When a silicon wafer is oxidised, the boundary between crystal and oxide eats its way into the wafer and meets the dopant atoms there. Phosphorus prefers silicon: in equilibrium its concentration on the silicon side of the boundary is about ten times that on the oxide side. Much of it is therefore pushed ahead of the advancing oxide, like snow before a plough. The solid curves show the phosphorus left in the silicon after three oxidation times, calculated from a diffusion model with rough values for steam oxidation near 1100 °C. Depth is counted from wherever the interface is at that moment, and concentration is in units of the original doping $C_B$.

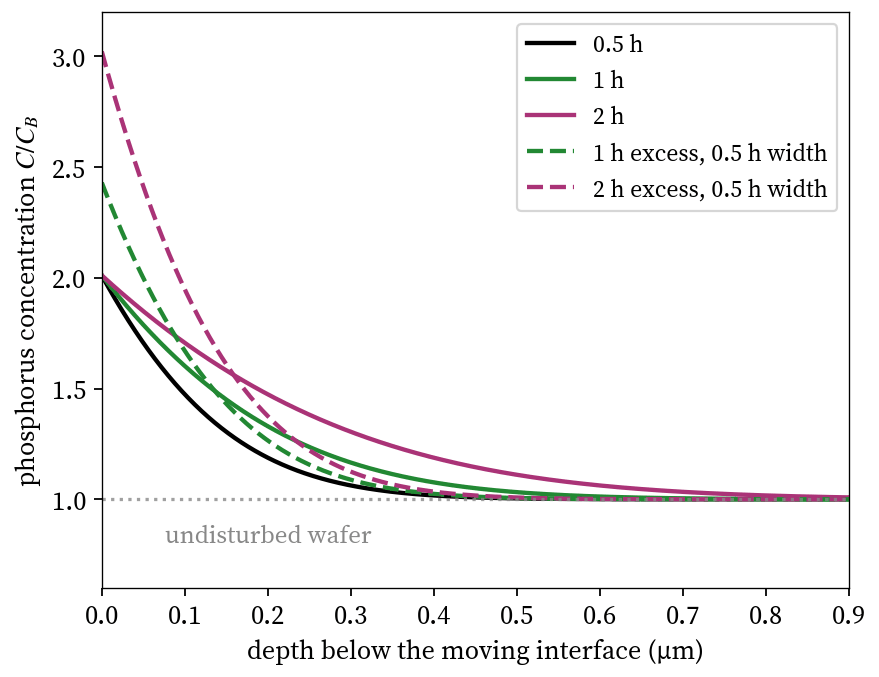

The three solid curves leave the left axis at a single point. Between half an hour and two hours the interface has swept up ever more phosphorus, yet the concentration at the interface has not moved.

Is the pile-up still being fed? Read the height of the common starting point and divide it by ten to get the concentration in the new oxide. Oxide takes up more room than the silicon it is made from, and 0.44 µm of silicon becomes 1 µm of oxide. Set what that micrometre of oxide holds against what the 0.44 µm of silicon contained: the oxide has accepted less than half of the phosphorus. The rest is rejected into the crystal, and this is as true in the second hour as in the first. The interface value is stable although supply and uptake are never in balance.

The surplus has to go somewhere, and the solid curves show where. The black curve falls to 1.5 at a depth of a little over 0.09 µm. Follow the same level across to the solid magenta curve, and the depth has doubled. Four times the oxidation time has made the enriched layer twice as wide, as diffusion requires: its reach grows as $\sqrt{t}$.

The dashed curves show what this widening prevents. They are constructions, not states the wafer passes through. Each contains the same surplus phosphorus as the solid curve of its colour, but squeezed into the width that the layer had at half an hour. Compare the dashed magenta curve with the black one at the left axis: its height above the dotted line is twice as large. So the surplus, too, has doubled while the time has quadrupled. The magenta pair crosses near 0.16 µm. Spreading takes phosphorus from the region to the left of that crossing and lays it down to the right, and the interface value comes back exactly to where it was.

The surplus can be checked on the figure. After two hours the oxide is 1 µm thick. Subtracting its phosphorus from that of the 0.44 µm of consumed silicon leaves about 0.24, in units of $C_B$ times one micrometre. Now add up the heights of the solid magenta curve above the dotted line at every 0.1 µm, counting the one at the interface by half, and multiply by 0.1 µm. The sum gives the same 0.24. Everything the oxide refused is in that layer.

Why should the surplus follow the same square root as the width? The two have different origins. The layer widens because phosphorus diffuses in silicon. The surplus grows with the amount of silicon consumed, and that is set by the oxidant, which has to diffuse through all the oxide already formed. The thicker the oxide, the slower its growth, so that its thickness $X$ follows $X=\sqrt{Bt}$, where $B$ is a constant. Two different species, moving through two different materials, thus obey the same power of time. Their rates need not match. If $D$ is the diffusivity of phosphorus in silicon, the ratio $B/D$ helps to decide how high the common starting point lies, but it has no influence on whether there is one.

An interface moving at constant speed would behave differently. The consumed silicon would then grow as $t$, faster than diffusion could spread the surplus, and the interface concentration would climb. It would stop only when the oxide accepted all the phosphorus offered to it. With no loss through the outer surface, the oxide would then hold $0.44\,C_B$ and the silicon beside it ten times as much, $4.4\,C_B$, beyond the top of the figure. That is a true steady state, with a layer of fixed width. The slowing interface settles well below it, with a layer that never stops widening.

The argument also shows what would spoil the constancy: anything that brings in a length or a time of its own. The first stage of real oxidation does so, because the reaction at the interface then limits the growth and the thickness does not yet follow the square root. For phosphorus the calculated interface value starts too low in that stage, and approaches the constant one only when the oxide has become much thicker than the length that marks the change of regime.